# Where does the e/f dependence of the ²Π–²Σ⁺ interaction come from?

## Question

I want to couple the $A\,{}^2\Pi$ and $B\,{}^2\Sigma^+$ states of CaH in a Hund's case (a) basis. Neither the spin–orbit operator nor the rotational operator seems to know about parity. Yet the ${}^2\Pi_{1/2}$–${}^2\Sigma^+$ matrix element is supposed to contain a factor $1\mp(J+\tfrac12)$ for e and f levels, while the ${}^2\Pi_{3/2}$–${}^2\Sigma^+$ element has no double sign.

How is this derived, with all phases stated? And if the first element passes through zero at some $J$, is the corresponding level unperturbed?

## Answer

The double sign arises because rotation connects the $\Omega=+\tfrac12$ component of ${}^2\Pi$ to the $\Omega=-\tfrac12$ component of ${}^2\Sigma^+$, and that component enters e and f functions with opposite signs. For $J\ge\tfrac32$ a zero of the resulting element does not leave the level unperturbed; decoupling takes a different condition, derived in section 6.

### 1. Premises and conventions

**Basis.** Angular momenta are in units of $\hbar$, and their components refer to molecule-fixed axes with $z$ along the bond. The case (a) functions are $|\Lambda,\Sigma,\Omega\rangle$, with orbital projection $\Lambda$, spin projection $\Sigma$ and $\Omega=\Lambda+\Sigma$, at fixed $J$ and $S=\tfrac12$. We keep one real vibrational function $|v\rangle$ of ${}^2\Pi$ and one, $|v'\rangle$, of ${}^2\Sigma^+$.

**Orbitals.** Both states have one electron outside the same closed-shell core, so $\mathbf L$ and $\mathbf S$ act as that electron's $\mathbf l$ and $\mathbf s$. It occupies a real orbital $\sigma$ or one of $\pi_{\pm}=\mp g\,e^{\pm i\varphi}$, where $\varphi$ is the azimuth and $g$ is real and independent of $\varphi$.

**Hamiltonian.** We take $H=H_0+H_{\rm so}+H_{\rm rot}$. The part $H_0$ holds the electronic and vibrational energy and is diagonal in this basis. The others are

$$H_{\rm so}=\hat a\,\mathbf l\cdot\mathbf s,\qquad H_{\rm rot}=B(R)\left[(J_x-L_x-S_x)^2+(J_y-L_y-S_y)^2\right].$$

Here $B(R)=\hbar^2/2\mu R^2$, with reduced mass $\mu$ and bond length $R$. The symbol $\hat a\,\mathbf l$ abbreviates $\sum_n\xi_n(r_n)\,\mathbf l_n$, a sum over the two nuclei with real radial functions $\xi_n$. The electronic parameters

$$a_+=\langle\pi_+|\hat a\,l_+|\sigma\rangle,\qquad b=\langle\pi_+|l_+|\sigma\rangle,\qquad A=\langle\pi_+|\hat a\,l_z|\pi_+\rangle$$

are real with these orbitals, and we take them to be independent of $R$.

**Ladder operators.** For each vector, $X_\pm=X_x\pm iX_y$. The nonzero elements of $S_\pm$ equal $+1$. The molecule-fixed components of $\mathbf J$ commute with those of $\mathbf L$ and $\mathbf S$ and obey the anomalous commutation rules, so $J_-$ *raises* $\Omega$:

$$\langle\Omega+1|J_-|\Omega\rangle=\sqrt{J(J+1)-\Omega(\Omega+1)}.$$

With the abbreviations

$$x=J+\tfrac12,\qquad y=\sqrt{x^2-1},$$

this element is $x$ for $\Omega=-\tfrac12$ and $y$ for $\Omega=+\tfrac12$.

**Parity.** Space inversion $E^*$ reverses all three projections. With these phases its transformation law supplies the factors $(-1)^\Lambda$, $(-1)^{S-\Sigma}$ and $(-1)^{J-\Omega}$ for the orbital, spin and rotational functions. Their product is $(-1)^{J+S-2\Sigma}$, and since $2\Sigma=\pm1$,

$$E^*|\Lambda,\Sigma,\Omega\rangle=(-1)^{J-1/2}\,|{-\Lambda},-\Sigma,-\Omega\rangle. \tag{1}$$

Levels of parity $+(-1)^{J-1/2}$ are called e, and those of parity $-(-1)^{J-1/2}$ are called f.

### 2. Expand the operators

Using $X_xY_x+X_yY_y=\tfrac12(X_+Y_-+X_-Y_+)$ gives

$$H_{\rm so}=\hat a\,l_zs_z+\tfrac12\hat a\,(l_+s_-+l_-s_+),$$

$$\begin{aligned}\frac{H_{\rm rot}}{B(R)}={}&(\mathbf J^2-J_z^2)+(\mathbf S^2-S_z^2)+(\mathbf L^2-L_z^2)-(J_-S_++J_+S_-)\\&+(L_+S_-+L_-S_+)-(J_-L_++J_+L_-).\end{aligned} \tag{2}$$

The first line of (2) conserves $\Lambda$, as does $l_zs_z$. Three terms raise $\Lambda$ from 0 to 1:

- The spin–orbit term $\tfrac12\hat a\,l_+s_-$ lowers $\Sigma$ and conserves $\Omega$.
- The spin–electronic term $B\,L_+S_-$ does the same.
- The L-uncoupling term $-B\,J_-L_+$ conserves $\Sigma$ and raises $\Omega$.

### 3. Elements between functions of signed Ω

Name the functions

$$|\Pi_{3/2}\rangle=|1,\tfrac12,\tfrac32\rangle|v\rangle,\quad|\Pi_{1/2}\rangle=|1,-\tfrac12,\tfrac12\rangle|v\rangle,\quad|\Sigma^+\rangle=|0,\tfrac12,\tfrac12\rangle|v'\rangle,$$

and let a bar denote the partner with all projections reversed. Because $a_+$ and $b$ do not depend on $R$, each element factorises into electronic, vibrational, spin and rotational parts. Define

$$\alpha=\tfrac12a_+\langle v|v'\rangle,\qquad\beta=b\,B_{vv'},\qquad B_{vv'}=\langle v|B(R)|v'\rangle.$$

The two terms that conserve $\Omega$ take $|\Sigma^+\rangle$ to $|\Pi_{1/2}\rangle$, with spin factor 1:

$$\langle\Pi_{1/2}|H|\Sigma^+\rangle=\alpha+\beta.$$

L-uncoupling takes $\Omega=-\tfrac12$ to $+\tfrac12$, and $\Omega=+\tfrac12$ to $\tfrac32$:

$$\langle\Pi_{1/2}|H|\overline{\Sigma^+}\rangle=-\beta x,\qquad\langle\Pi_{3/2}|H|\Sigma^+\rangle=-\beta y.$$

No term changes $\Omega$ by two units, so

$$\langle\Pi_{3/2}|H|\overline{\Sigma^+}\rangle=0.$$

### 4. Form the parity combinations

By (1), the functions

$$|n,p\rangle=\frac{|n\rangle+p\,|\bar n\rangle}{\sqrt2}$$

are e for $p=+1$ and f for $p=-1$. Since $H$ commutes with $E^*$, we have $\langle\bar m|H|\bar n\rangle=\langle m|H|n\rangle$ and $\langle\bar m|H|n\rangle=\langle m|H|\bar n\rangle$. The four terms of a matrix element therefore combine to

$$\langle m,p|H|n,p'\rangle=\delta_{pp'}\left[\langle m|H|n\rangle+p\,\langle m|H|\bar n\rangle\right]. \tag{3}$$

Thus e and f levels do not mix. Inserting the elements of section 3 gives the result, with the upper sign for e and the lower for f:

$$\boxed{H_{1/2}\equiv\langle{}^2\Pi_{1/2}|H|{}^2\Sigma^+\rangle=\frac{a_+}{2}\langle v|v'\rangle+b\,B_{vv'}\left[1\mp\left(J+\tfrac12\right)\right]} \tag{4}$$

$$\boxed{H_{3/2}\equiv\langle{}^2\Pi_{3/2}|H|{}^2\Sigma^+\rangle=-b\,B_{vv'}\sqrt{\left(J+\tfrac12\right)^2-1}} \tag{5}$$

Equation (5) has no double sign because its barred term would need $\Delta\Omega=2$. Both equations hold under the premises of section 1: one electron outside a common closed core, the stated Hamiltonian, and $R$-independent electronic parameters.

### 5. The full matrix and a check of its signs

Let $B_\Pi$ and $B_\Sigma$ be the vibrational averages of $B(R)$. Let $T_\Pi$ and $T_\Sigma$ be the energies from $H_0$ plus the averages of $B(R)(\mathbf L^2-L_z^2)$.

The first two brackets of (2) give $J(J+1)-\Omega^2+\tfrac12$, which is $x^2$ for $\Omega=\tfrac12$ and $x^2-2$ for $\Omega=\tfrac32$. The diagonal spin–orbit energy is $A\Lambda\Sigma$. The S-uncoupling term $-BJ_-S_+$ gives $-B_\Pi y$ between the two $\Pi$ components and $-B_\Sigma x$ between $\Sigma^+$ and its barred partner. By (3), in the order $\Pi_{3/2},\Pi_{1/2},\Sigma^+$,

$$H=\begin{pmatrix}T_\Pi+\frac A2+B_\Pi(x^2-2)&-B_\Pi y&-\beta y\\-B_\Pi y&T_\Pi-\frac A2+B_\Pi x^2&\alpha+\beta(1-px)\\-\beta y&\alpha+\beta(1-px)&T_\Sigma+B_\Sigma\,x(x-p)\end{pmatrix}. \tag{6}$$

For $J=\tfrac12$ the first row and column are absent.

To check the signs, take an atomic p electron that does not feel the axis of a rigid rotor with constant $B$. Then $b=\sqrt2$, $a_+=\sqrt2A$ and $\langle v|v'\rangle=1$. Also $\mathbf L^2-L_z^2=2-\Lambda^2$, so $T_\Pi=B$ and $T_\Sigma=2B$.

The energies of this system are $Bk(k+1)$, with $k$ the rotor's quantum number, plus $A/2$ for electronic angular momentum $j=\tfrac32$ or $-A$ for $j=\tfrac12$. The parity is $(-1)^{k+1}$. For $J\ge\tfrac32$ the triangle rule for $k$, $j$ and $J$ then allows:

- e levels: $k=x$ with $j=\tfrac12$, and $k=x-2$ or $x$ with $j=\tfrac32$.
- f levels: $k=x-1$ with $j=\tfrac12$, and $k=x-1$ or $x+1$ with $j=\tfrac32$.

With these parameters the characteristic polynomial of (6) factorises into these three energies for each parity.

### 6. Cancellation for one parity

For $\beta\ne0$, write (4) as

$$H_{1/2}=\beta\,(c-px),\qquad c=1+\frac\alpha\beta.$$

L-uncoupling cancels the spin–orbit and spin–electronic terms at

$$p\,x_0=c. \tag{7}$$

Since $x$ is positive, this can happen for at most one parity: e if $c>0$, f if $c<0$. For the other parity the magnitude is $|\beta|(|c|+x)$, which grows with $J$. Reversing the sign of $\sigma$ or of a vibrational function reverses $\alpha$ and $\beta$ together, so it does not affect which parity cancels. A level lies on the zero if $|c|$ is a positive integer. For non-integer $|c|>1$, the element changes sign between two neighbouring values of $J$.

For $J\ge\tfrac32$, however, S-uncoupling mixes $\Pi_{1/2}$ with $\Pi_{3/2}$, whose coupling (5) is nonzero. The $\Pi$ block of (6) is

$$T_\Pi+B_\Pi y^2+B_\Pi\begin{pmatrix}d&-y\\-y&-d\end{pmatrix},\qquad d=\frac{A}{2B_\Pi}-1.$$

The last matrix has eigenvalues $\lambda=\pm\sqrt{d^2+y^2}$. The lower eigenstate and its coupling to $\Sigma^+$ are

$$|F_1\rangle=\sin\theta\,|\Pi_{3/2}\rangle+\cos\theta\,|\Pi_{1/2}\rangle,\qquad\tan\theta=\frac{\sqrt{d^2+y^2}-d}{y},$$

$$V_1=H_{3/2}\sin\theta+H_{1/2}\cos\theta. \tag{8}$$

At $x_0$ this leaves $V_1=H_{3/2}\sin\theta\ne0$, so the level is still perturbed.

The two $\Pi$ eigenstates are orthogonal. One of them therefore decouples when the coupling vector $\beta\,(-y,\;c-px)$ is parallel to the other, that is, when this vector is itself an eigenvector. The two rows of the eigenvalue equation read

$$\lambda=d+c-px,\qquad y^2-d\,(c-px)=\lambda\,(c-px).$$

Eliminating $\lambda$ gives $x^2-1=(c-px)^2+2d\,(c-px)$. The terms in $x^2$ cancel, and for $c+d\ne0$

$$p\,x_1=\frac{c^2+2cd+1}{2(c+d)}. \tag{9}$$

Again at most one parity has a solution. If $x_1$ is an integer of at least 2, one $\Pi$ level of that parity is unshifted by the $\Sigma^+$ level. It is $F_1$ when $\lambda>0$, because the coupling vector then lies along the upper eigenstate.

### 7. Numerical illustration: a model of the CaH A–B pair

All parameters here are assumed, so the results belong to the model and are not data for CaH. Energies are given as wavenumbers.

Assume that $\sigma$ and $\pi_\pm$ are components of one p orbital, so that $b=\sqrt2$ and $a_+=\sqrt2A$. Assume also potential curves of identical shape and position, with $v=v'=0$, so that $\langle v|v'\rangle=1$ and $B_{vv'}=B_\Pi=B_\Sigma=B$. The assumed constants are $A$ = 80 cm⁻¹, $B$ = 4 cm⁻¹ and $T_\Sigma-T_\Pi$ = 1300 cm⁻¹.

Then $\alpha$ = 56.6 cm⁻¹, $\beta$ = 5.66 cm⁻¹, $c$ = 11 and $d$ = 9. Both zeros belong to the e levels. With $c=1+A/2B$, equations (7) and (9) reduce to

$$J_0=\frac{A}{2B}+\frac12,\qquad J_1=\frac{3A}{8B}.$$

The assumed ratio $A/B$ puts both on allowed values, $J_0$ = 10.5 and $J_1$ = 7.5. At $J_1$, $\lambda$ = 12 is positive, so the decoupled level is $F_1$. Equations (4), (5) and (8) give, in cm⁻¹:

| $J$ | $H_{1/2}$ (e) | $H_{1/2}$ (f) | $H_{3/2}$ | $V_1$ (e) | $V_1$ (f) |
|---|---|---|---|---|---|
| 1.5 | 50.9 | 73.5 | -9.8 | 49.8 | 72.3 |
| 7.5 | 17.0 | 107.5 | -44.9 | 0 | 84.7 |
| 10.5 | 0 | 124.5 | -62.0 | -26.5 | 86.0 |
| 15.5 | -28.3 | 152.7 | -90.3 | -70.0 | 86.3 |

Diagonalising (6) gives the shifts of $F_1$ caused by the $\Sigma^+$ level. At $J$ = 10.5, where $H_{1/2}$ vanishes for e, the e level is still lowered by 0.544 cm⁻¹ and the f level by 5.65 cm⁻¹. At $J$ = 7.5 the e level is unshifted, while its f partner is lowered by 5.40 cm⁻¹.

The lowering of $F_1$ by the $\Sigma^+$ level, obtained from (6), is plotted for both parities with $J$ treated as continuous and with $A$ = 80 cm⁻¹, $B$ = 4 cm⁻¹ and $T_\Sigma-T_\Pi$ = 1300 cm⁻¹ held fixed. The e curve touches zero at $J_1$ = 7.5, where the two contributions to $V_1$ cancel, and is already rising again at $J_0$ = 10.5, where $H_{1/2}$ vanishes. The f level is lowered by several cm⁻¹ over the whole range.

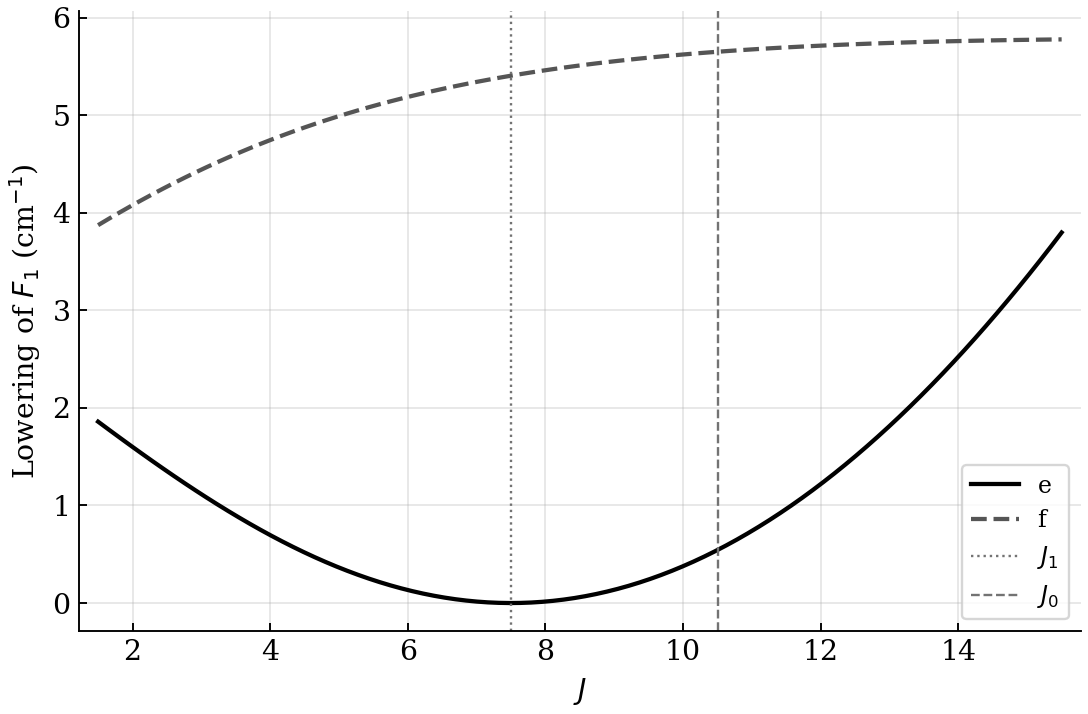

